\section*{Optimum permittivity under a falling band offset}

\subsection*{Premises and result}

A single dielectric layer of relative permittivity $k$ and thickness $t$ separates a gate from a semiconductor channel. Its equivalent oxide thickness $t_{\rm eq}$ is the thickness of a reference oxide, of permittivity $k_{\rm r}$, that has the same capacitance per area. Equal capacitance means $k/t=k_{\rm r}/t_{\rm eq}$, so
\begin{equation}
t=\frac{k}{k_{\rm r}}\,t_{\rm eq}. \label{eq:t}
\end{equation}

Electrons tunnel at one energy, which lies $\phi>0$ below the conduction-band edge of the dielectric. The height $\phi$ is identified with the band offset. All candidates share $t_{\rm eq}$ and the tunnelling mass $m$. The leakage density at a fixed small bias is
\begin{equation}
J=J_0\,e^{-S}, \label{eq:J}
\end{equation}
with the same $J_0$ for all candidates. Least leakage then means largest $S$. The permittivity is treated as continuous.

Two laws for the offset are compared, with $\phi_0,b,C,p>0$:
\begin{equation}
\text{(L)}\quad \phi=\phi_0-bk,\quad 0<k<\phi_0/b;
\qquad
\text{(P)}\quad \phi=C\,k^{-p}.
\label{eq:laws}
\end{equation}

\textbf{Result.} Under (L), leakage is least at
\begin{equation}
k_*=\frac{2\phi_0}{3b},\qquad \phi_*=\frac{\phi_0}{3}. \label{eq:result}
\end{equation}
Under (P), a larger $k$ lowers the leakage if and only if $p<2$.

\subsection*{Route 1: WKB integral and logarithmic slope}

\textbf{Exponent.} Let a voltage $V$ drop across the dielectric, with $0<qV<\phi$ and $q$ the elementary charge. The barrier seen by the electron is $\phi-qVx/t$ for $0<x<t$. The WKB exponent is
\begin{equation}
\begin{aligned}
S_V&=\frac{2\sqrt{2m}}{\hbar}\int_0^t\sqrt{\phi-\frac{qVx}{t}}\;dx\\
&=\frac{4\sqrt{2m}\,t}{3\hbar qV}\left[\phi^{3/2}-(\phi-qV)^{3/2}\right].
\end{aligned}
\end{equation}
As $V\to0$ at fixed $k$, the bracket tends to $\tfrac32\phi^{1/2}qV$. Hence
\begin{equation}
S=\frac{2t\sqrt{2m\phi}}{\hbar}=A\,k\sqrt{\phi},\qquad
A=\frac{2t_{\rm eq}\sqrt{2m}}{\hbar k_{\rm r}}, \label{eq:S}
\end{equation}
where \eqref{eq:t} was used. The factor $A$ is the same for all candidates.

\textbf{Slope.} Take the logarithm of \eqref{eq:S} and differentiate:
\begin{equation}
\frac{d\ln S}{d\ln k}=1-\frac{\varepsilon}{2},\qquad
\varepsilon=-\frac{d\ln\phi}{d\ln k}. \label{eq:slope}
\end{equation}
A larger $k$ raises $S$ where $\varepsilon<2$ and lowers it where $\varepsilon>2$.

\textbf{Law (L).} Here
\begin{equation}
\varepsilon=\frac{bk}{\phi_0-bk}.
\end{equation}
This rises continuously from 0 to infinity across the interval, so it passes 2 once. Setting $\varepsilon=2$ gives $bk=2\phi_0-2bk$, hence $k_*=2\phi_0/(3b)$ and $\phi_*=\phi_0-2\phi_0/3=\phi_0/3$. Since $S$ rises below $k_*$ and falls above it, the maximum is global on the interval.

\textbf{Law (P).} Here $\varepsilon=p$ at every $k$. The slope is $1-p/2$, which is positive if and only if $p<2$.

\subsection*{Route 2: decaying wave and algebraic bound}

\textbf{Exponent.} Set $V=0$ from the start and measure energy from that of the electron. Inside the barrier the Schr\"odinger equation for motion normal to the layer is
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+\phi\,\psi=0
\quad\Rightarrow\quad
\psi''=\kappa^2\psi,\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar}.
\end{equation}
Keep the decaying solution $\psi\propto e^{-\kappa x}$. The density ratio across the layer is
\begin{equation}
\frac{|\psi(t)|^2}{|\psi(0)|^2}=e^{-2\kappa t}.
\end{equation}
Take the leakage proportional to this ratio, with the common factor $J_0$. Then $S=2\kappa t$, and \eqref{eq:t} gives $S^2=A^2k^2\phi$ with
\begin{equation}
A^2=\frac{8m\,t_{\rm eq}^2}{\hbar^2k_{\rm r}^2}.
\end{equation}

\textbf{Law (L).} Put $y=bk$, so that $0<y<\phi_0$ and
\begin{equation}
S^2=\frac{A^2}{b^2}\,y^2(\phi_0-y).
\end{equation}
Expansion of the right-hand side confirms the identity
\begin{equation}
\frac{4\phi_0^3}{27}-y^2(\phi_0-y)
=\left(y-\frac{2\phi_0}{3}\right)^2\left(y+\frac{\phi_0}{3}\right). \label{eq:id}
\end{equation}
The right-hand side is non-negative for $y>0$ and vanishes there only at $y=2\phi_0/3$. Therefore
\begin{equation}
S\le S_*=\frac{2A\,\phi_0^{3/2}}{3\sqrt3\,b},
\end{equation}
with equality at $k_*=2\phi_0/(3b)$, where $\phi_*=\phi_0/3$. No derivative with respect to $k$ was taken.

The same algebra gives the cost of missing the optimum. With $k=k_*(1+\delta)$ and $-1<\delta<\tfrac12$,
\begin{equation}
\frac{S}{S_*}=(1+\delta)\sqrt{1-2\delta}=\sqrt{1-3\delta^2-2\delta^3}. \label{eq:miss}
\end{equation}

\textbf{Law (P).} Compare two candidates with $k_2>k_1$:
\begin{equation}
\frac{S_2}{S_1}=\frac{k_2}{k_1}\sqrt{\frac{\phi_2}{\phi_1}}
=\left(\frac{k_2}{k_1}\right)^{1-p/2}.
\end{equation}
The base exceeds 1, so $S_2>S_1$ if and only if $p<2$. At $p=2$ the two leakages are equal.

\subsection*{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item One layer carries the whole $t_{\rm eq}$; there is no interface layer.
\item The dispersion in the barrier is parabolic, with one mass $m$ for all candidates.
\item One tunnelling energy represents the current.
\item $J_0$ does not depend on $k$. If it does, the condition for stationary $J$ becomes $d\ln J_0/dk=dS/dk$, and $k_*$ satisfies it only if $d\ln J_0/dk=0$ there.
\end{itemize}

\textbf{Route 1.} The WKB exponent holds for the tilted barrier, and the limit $V\to0$ is taken at each fixed $k$ before $S$ is maximised. The offset $\phi(k)$ is differentiable. Criterion \eqref{eq:slope} then applies to any such law, not just to (L) and (P).

\textbf{Route 2.} The barrier is rectangular, and the growing wave $e^{+\kappa x}$ is dropped. Differentiability of $\phi(k)$ is not needed, but the bound \eqref{eq:id} is tied to the linear law and the ratio test to the power law.

\subsection*{Both laws through three points}

Take three model gate dielectrics A, B and C on one model semiconductor, with A as the reference oxide ($k_{\rm r}=k_{\rm A}$). The permittivities and offsets in the table are assumed, as is the common mass $m=0.3\,m_{\rm e}$, where $m_{\rm e}$ is the free-electron mass. The equivalent thickness is set to $t_{\rm eq}=1$ nm. Equations \eqref{eq:t} and \eqref{eq:S} give $t$ and $S$.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & $k$ & $\phi$ (eV) & $t$ (nm) & $S$\\
\hline
A & 4 & 3.2 & 1 & 10.0\\
B & 8 & 2.0 & 2 & 15.9\\
C & 25 & 0.4 & 6.25 & 22.2\\
\hline
\end{tabular}
\end{center}

\textbf{Power-law fit.} Let $x_i=\ln k_i$ and $y_i=\ln(\phi_i/\mathrm{eV})$, with bars for means over the three points. Least squares in these logarithms gives
\begin{equation}
p=-\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2},\qquad
\ln\frac{C}{\mathrm{eV}}=\bar y+p\,\bar x.
\end{equation}
The values are $p=1.16$ and $C=18.2$ eV. Since $p<2$, the fitted law predicts lower leakage at every step to larger $k$.

\textbf{Linear fit.} Least squares in $k$ and $\phi$ gives
\begin{equation}
b=-\frac{\sum_i(k_i-\bar k)(\phi_i-\bar\phi)}{\sum_i(k_i-\bar k)^2},\qquad
\phi_0=\bar\phi+b\,\bar k.
\end{equation}
The values are $b=0.122$ eV and $\phi_0=3.37$ eV. By \eqref{eq:result} the optimum is $k_*=18.4$ with $\phi_*=1.12$ eV, between B and C. There $S_*=27.4$, so the leakage lies 7.55 decades below that of A. A permittivity too large by the fraction $\delta=0.1$ multiplies the least leakage by 1.56, from \eqref{eq:miss} and \eqref{eq:J}.

\textbf{Comparison.} Between $k_*$ and $k_{\rm C}$ the two fits disagree in trend:
\begin{center}
\begin{tabular}{lcc}
\hline
 & $S$ at $k_*$ & $S$ at $k_{\rm C}$\\
\hline
Linear law & 27.4 & 20.0\\
Power law & 20.3 & 23.1\\
\hline
\end{tabular}
\end{center}
Both laws are fitted to the same three points, yet one has an interior optimum and the other has none. The optimum therefore follows from the assumed form of $\phi(k)$, through the place where $\varepsilon$ passes 2.

The plot below shows $S$ against $k$ for both fitted laws, together with the three model dielectrics, at fixed $t_{\rm eq}=1$ nm, $m=0.3\,m_{\rm e}$ and $k_{\rm r}=k_{\rm A}$. The linear-law curve peaks at $k_*=18.4$ and then falls, while the power-law curve keeps rising.

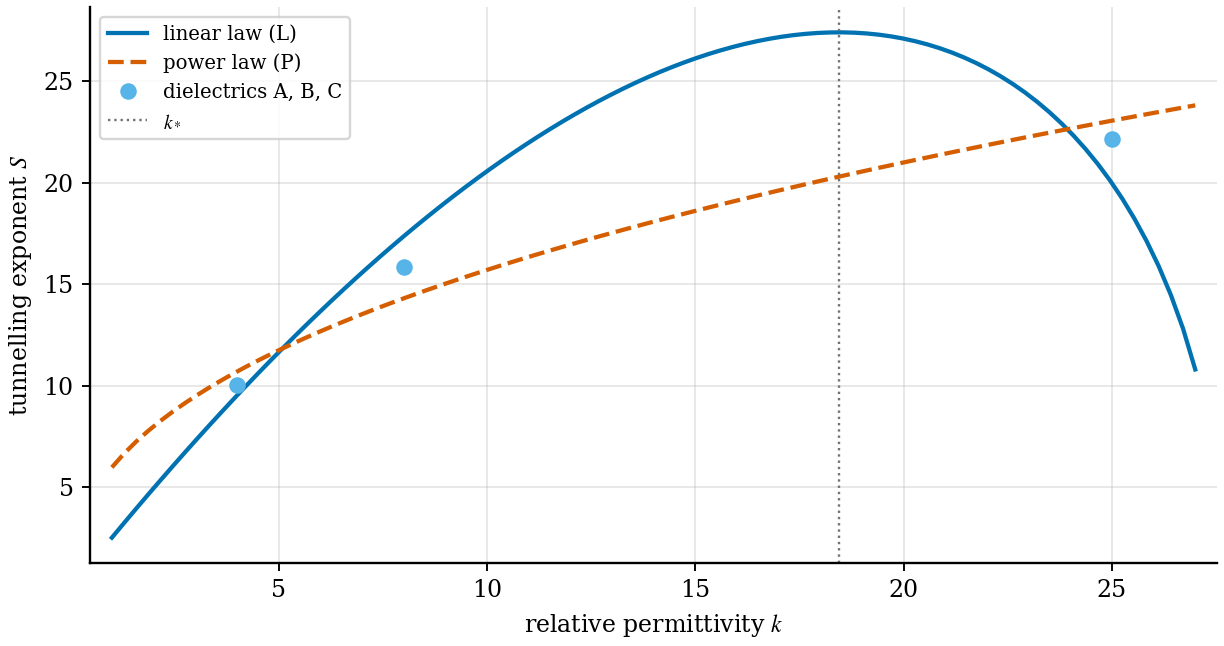

